# A hollow silica sphere seen from outside

I want one number that stands for a coated sphere: the permittivity of a homogeneous sphere of the same outer radius that disturbs a uniform field in the same way. The case in mind is a hollow silica sphere used as a low-permittivity filler in an insulating resin.

**Conventions.** All permittivities are relative, and I write $D$ for the displacement divided by $\varepsilon_0$, so $D=\varepsilon E$. The core has permittivity $\varepsilon_c$ and radius $a$. The shell has $\varepsilon_s$ and reaches from $a$ to $b$. The host has $\varepsilon_1$. The materials are linear and isotropic, the permittivities are positive, the interfaces carry no free charge, and the fields are static. Far from the sphere the field is uniform, $E_0$ along $z$, and $\theta$ is measured from $z$. I abbreviate

$$v=\left(\frac ab\right)^3,\qquad \beta=\frac{\varepsilon_c-\varepsilon_s}{\varepsilon_c+2\varepsilon_s}.$$

**Claim.** In a uniform applied field the coated sphere acts on the host as a homogeneous sphere of radius $b$ with

$$\varepsilon_{eq}=\varepsilon_s\,\frac{\varepsilon_c+2\varepsilon_s+2v(\varepsilon_c-\varepsilon_s)}{\varepsilon_c+2\varepsilon_s-v(\varepsilon_c-\varepsilon_s)}=\varepsilon_s\,\frac{1+2v\beta}{1-v\beta}.$$

The two forms agree after division of numerator and denominator by $\varepsilon_c+2\varepsilon_s$. If $\varepsilon_1=\varepsilon_{eq}$, the field in the host stays uniform right up to the sphere, which is then a neutral inclusion.

## First derivation: match potentials at two interfaces

I write the potential as $\phi=-f(r)\cos\theta$. Laplace's equation in a region of constant permittivity allows $f\propto r$ and $f\propto r^{-2}$. Finiteness at the centre removes the second term from the core, and the distant field fixes the first term in the host:

$$f=\begin{cases}A\,r & r<a\\ B\,r-C/r^2 & a<r<b\\ E_0\,r-Q\,b^3/r^2 & r>b.\end{cases}$$

The coefficient $Q$ has the dimension of a field and measures the whole disturbance in the host. The radial displacement is $D_r=\varepsilon f'\cos\theta$.

**At $r=a$.** Continuity of the potential and of $D_r$ gives

$$A=B-\frac{C}{a^3},\qquad \varepsilon_cA=\varepsilon_s\left(B+\frac{2C}{a^3}\right).$$

I put the first into the second and collect terms:

$$(\varepsilon_c-\varepsilon_s)B=(\varepsilon_c+2\varepsilon_s)\frac{C}{a^3}\quad\Rightarrow\quad C=\beta a^3B.$$

**At $r=b$.** Since $C/b^3=v\beta B$, the same two conditions read

$$E_0-Q=B(1-v\beta),\qquad \varepsilon_1(E_0+2Q)=\varepsilon_sB(1+2v\beta).$$

Dividing the second by the first removes $B$:

$$\varepsilon_1\,\frac{E_0+2Q}{E_0-Q}=\varepsilon_s\,\frac{1+2v\beta}{1-v\beta}\equiv K.$$

Solving for the disturbance,

$$Q=\frac{K-\varepsilon_1}{K+2\varepsilon_1}\,E_0.$$

**Comparison with a homogeneous sphere.** For a sphere of radius $b$ and permittivity $\varepsilon$ with interior field $A'$, the conditions are $E_0-Q=A'$ and $\varepsilon_1(E_0+2Q)=\varepsilon A'$. They lead to

$$Q=\frac{\varepsilon-\varepsilon_1}{\varepsilon+2\varepsilon_1}\,E_0.$$

The derivative of this fraction with respect to $\varepsilon$ is $3\varepsilon_1/(\varepsilon+2\varepsilon_1)^2>0$, so two different values of $\varepsilon$ cannot give the same $Q$. The two spheres therefore match when $\varepsilon=K$, and $K$ is the claimed $\varepsilon_{eq}$. It does not contain $\varepsilon_1$, so one value serves for every host. With $\varepsilon_1=K$ I get $Q=0$, which is the neutral inclusion.

## Second derivation: grow the sphere layer by layer

Now I avoid the list of coefficients. I follow one ratio outward from the centre and let Gauss's law tell me how each added layer changes it.

**Form of the potential.** The potential is linear in the vector $\mathbf E_0$, so $\phi(\mathbf r)=-\mathbf F(\mathbf r)\cdot\mathbf E_0$ for some vector $\mathbf F$. The sphere looks the same after any rotation about its centre. A rotation about the direction $\hat{\mathbf r}$ leaves the point $\mathbf r$ in place, so it must leave $\mathbf F$ in place too, and $\mathbf F$ lies along $\hat{\mathbf r}$. Hence $\phi=-f(r)\cos\theta$, by symmetry alone.

**Gauss's law for half a layer.** I take the half with $\theta<\pi/2$ of a layer between $r$ and $r+dr$. The flux of $D$ through a hemisphere of radius $r$ is

$$2\pi r^2\,\varepsilon f'\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi r^2\varepsilon f'.$$

The flat ring at the equator has area $2\pi r\,dr$. Its outward normal is $\hat{\boldsymbol\theta}$, and there $D_\theta=-\varepsilon f/r$, so it contributes $-2\pi\varepsilon f\,dr$. No free charge is enclosed, and the sum vanishes:

$$\frac{d}{dr}\left(r^2\varepsilon f'\right)=2\varepsilon f.$$

This holds for a permittivity that varies with $r$ as well.

**The ratio to follow.** I define

$$\eta(r)=\frac{\varepsilon\,r f'}{f}.$$

Both $f$ and $\varepsilon f'$ are continuous at an interface, so $\eta$ is continuous too. The denominator causes no trouble: from the flux equation,

$$\frac{d}{dr}\left(r^2\varepsilon ff'\right)=\varepsilon\left(2f^2+r^2f'^2\right)\ge 0,$$

and the bracket on the left starts from zero at the centre. For a nonzero field $ff'$ is therefore positive at $r>0$, and so is $\eta$.

**Its equation.** With $g=\varepsilon rf'$ the flux equation becomes $(rg)'=2\varepsilon f$, or $rg'=2\varepsilon f-g$. Then

$$r\eta'=\frac{rg'}{f}-\frac{g\,rf'}{f^2}=2\varepsilon-\eta-\frac{\eta^2}{\varepsilon}=\frac{(\varepsilon-\eta)(\eta+2\varepsilon)}{\varepsilon}.$$

**Start.** In the uniform core $f\propto r$ satisfies the flux equation, while the second solution $r^{-2}$ diverges at the centre. So $\eta=\varepsilon_c$ throughout the core, and $\eta(a)=\varepsilon_c$. The same reasoning shows that a homogeneous sphere has $\eta$ equal to its own permittivity.

**Through the shell.** With $\varepsilon=\varepsilon_s$ constant I use

$$u=\frac{\eta-\varepsilon_s}{\eta+2\varepsilon_s},\qquad r\frac{du}{dr}=\frac{3\varepsilon_s\,r\eta'}{(\eta+2\varepsilon_s)^2}=-3u.$$

Thus $u\propto r^{-3}$. It starts at $u(a)=\beta$ and ends at $u(b)=v\beta$, which gives

$$\frac{\eta(b)-\varepsilon_s}{\eta(b)+2\varepsilon_s}=v\beta\quad\Rightarrow\quad\eta(b)=\varepsilon_s\,\frac{1+2v\beta}{1-v\beta}.$$

**Why $\eta(b)$ is the answer.** The host meets the sphere through the condition $\varepsilon_1bf'(b^+)=\eta(b)f(b)$. Suppose two host solutions shared this condition and the same distant field. Their difference would be $h=c/r^2$, and the condition would demand $-2\varepsilon_1c=\eta(b)c$. As $\eta(b)>0$, this forces $c=0$. So $\eta(b)$ fixes the host field, and a homogeneous sphere of permittivity $\eta(b)$ produces that same field. Hence $\varepsilon_{eq}=\eta(b)$, in agreement with the first derivation.

Neutrality follows in one line: the undisturbed field $f=E_0r$ in the host has $\varepsilon_1rf'/f=\varepsilon_1$, so it meets the condition when $\varepsilon_1=\eta(b)$.

## The conducting core

A conductor in a static field has no field inside, which corresponds to $\varepsilon_c\to\infty$ and $\beta\to1$. Then

$$\varepsilon_{eq}=\varepsilon_s\,\frac{1+2v}{1-v}=\varepsilon_s\,\frac{b^3+2a^3}{b^3-a^3}.$$

With shell thickness $t=b-a$ and $\tau=t/a$, the cubes expand to

$$\frac{\varepsilon_{eq}}{\varepsilon_s}=\frac{3+3\tau+3\tau^2+\tau^3}{3\tau+3\tau^2+\tau^3}=\frac1\tau+\frac{\tau(2+\tau)}{3+3\tau+\tau^2}.$$

The last term vanishes as $\tau\to0$, so a thin shell gives $\varepsilon_{eq}\to\varepsilon_sa/t$. The order of limits matters. If $\varepsilon_c$ is finite and held fixed while $t\to0$, then $v\to1$ and the formula returns $\varepsilon_c$.

## Numbers for a model hollow sphere

I take an evacuated core, $\varepsilon_c$ = 1, and these assumed parameters: shell permittivity 4, outer radius 250 nm, shell thickness 25 nm and host permittivity 3. The results below belong to this model.

The core radius is 225 nm, so $v$ = 0.729 and $\beta$ = −0.333. The equivalent permittivity comes out as

$\varepsilon_{eq}$ = 1.654.

This lies below the host value, and the disturbance $Q/E_0$ = −0.176 is negative.

**What shell would be neutral in this host?** I set $\varepsilon_{eq}=\varepsilon_1$ in the relation for $u(b)$ and solve for the core fraction:

$$v_0=\frac{(\varepsilon_s-\varepsilon_1)(\varepsilon_c+2\varepsilon_s)}{(\varepsilon_s-\varepsilon_c)(\varepsilon_1+2\varepsilon_s)}.$$

The model gives $v_0$ = 0.273. At the same outer radius this means a shell 87.9 nm thick. Because

$$\frac{d\varepsilon_{eq}}{dv}=\frac{3\varepsilon_s\beta}{(1-v\beta)^2}$$

is negative for $\varepsilon_c<\varepsilon_s$, a thinner shell puts $\varepsilon_{eq}$ below $\varepsilon_1$ and a thicker one puts it above. The neutral thickness is thus the dividing line for this filler.

Setting $\varepsilon_{eq}=\varepsilon_1$ picks out the point where the curve of equivalent permittivity against shell thickness crosses the host value. The outer radius is held at 250 nm, with an evacuated core, a shell permittivity of 4 and a host permittivity of 3. The curve rises from the core value at vanishing thickness to the shell value for a solid sphere, and it crosses the host line only once, at 87.9 nm.

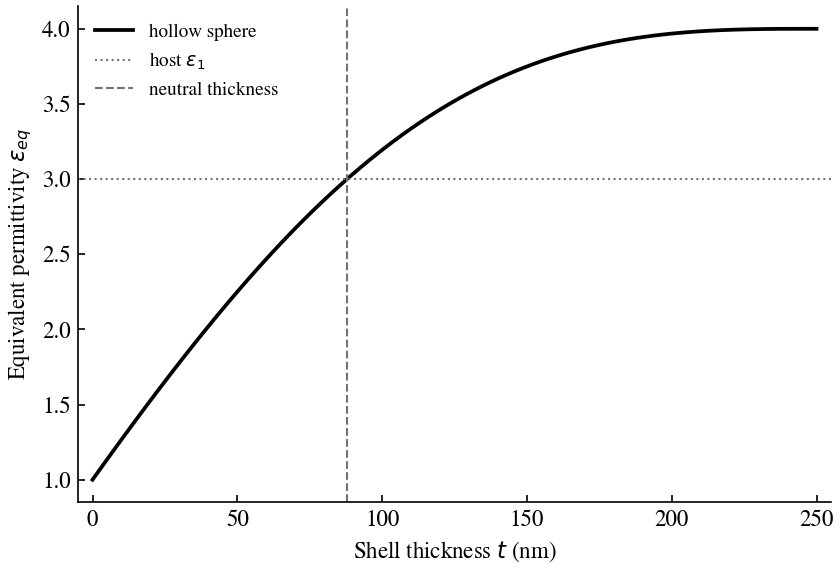

Neutral spheres also leave each other alone. If I place any number of them in the host without overlap, the uniform field $E_0$ still meets the conditions on every surface. Between wide parallel plates, with the spheres clear of the plates and edge fields left out, the plate charge per area remains $\varepsilon_0\varepsilon_1E_0$. The filled layer then has permittivity $\varepsilon_1$ at any filling fraction.

**A dilute filling that is not neutral.** The surface values at $r=b$ fix the mean fields in the sphere. Gauss's theorem turns the volume integral of $E_z$ into $-\oint\phi\,n_z\,dS$ and that of $D_z$ into $\oint zD_r\,dS$. With $\oint\cos^2\theta\,dS=4\pi b^2/3$ I find

$$\langle E\rangle=E_0-Q,\qquad\langle D\rangle=\varepsilon_1(E_0+2Q).$$

Their ratio is $\varepsilon_{eq}$, which gives it a second meaning: mean displacement over mean field inside the sphere. The excess displacement is $\langle D-\varepsilon_1E\rangle=3\varepsilon_1Q$.

For spheres occupying a small volume fraction $p$, I let each one see the mean field of the mixture, which suffices to first order in $p$. The permittivity of the mixture is then

$$\varepsilon_{mix}=\varepsilon_1\left(1+3p\,\frac{\varepsilon_{eq}-\varepsilon_1}{\varepsilon_{eq}+2\varepsilon_1}\right).$$

For an assumed fraction $p$ = 0.1 the hollow spheres bring the model resin from 3 to 2.84. Solid spheres of the shell material have $\varepsilon_{eq}=\varepsilon_s$ and would raise it to 3.09. In this model it is the cavity that turns the filler into a low-permittivity one.

**Same shell on a conductor.** Replacing the cavity by a conducting core gives $\varepsilon_{eq}$ = 36.28, while the thin-shell expression $\varepsilon_sa/t$ gives 36.00.

## What each derivation assumes

**Shared premises.** Both take a static field, linear isotropic materials, concentric spherical interfaces without free charge, and a uniform applied field.

The last premise carries real weight. Suppose the applied potential varies as $r^lP_l(\cos\theta)$ instead. A homogeneous sphere then has $\varepsilon rf'/f=l\varepsilon$, and in the shell $f\propto r^l(1-x)$ with $x\propto r^{-(2l+1)}$. Matching at $a$ as before leads to

$$\varepsilon_{eq}^{(l)}=\varepsilon_s\,\frac{1+\frac{l+1}{l}x_b}{1-x_b},\qquad x_b=\left(\frac ab\right)^{2l+1}\frac{l(\varepsilon_c-\varepsilon_s)}{l\varepsilon_c+(l+1)\varepsilon_s}.$$

For $l=1$ this is the earlier result. For $l=2$ the model sphere has 1.980 instead of 1.654. A host tuned to hide the sphere in a uniform field therefore does not hide it in a field with a gradient.

**Matching potentials.** This route also needs a constant permittivity in each region, because it uses the two known solutions of Laplace's equation there. In return it delivers the field everywhere, including the core field $A=(1-\beta)B$. Its steps are algebraic. They carry over to complex permittivities in an alternating field, provided the electric field still derives from a potential and the denominators $\varepsilon_c+2\varepsilon_s$, $1-v\beta$ and $\varepsilon_{eq}+2\varepsilon_1$ do not vanish.

**Growing layers.** This route takes the angular form from rotational symmetry and the radial law from flux balance. Positive permittivities enter through the proof that $f$ has no zero and through the uniqueness of the host field. A constant $\varepsilon_s$ enters at the integration of $u$. For a shell whose permittivity changes with radius, the equation for $\eta$ still stands, and its value at $r=b$ is still the equivalent permittivity.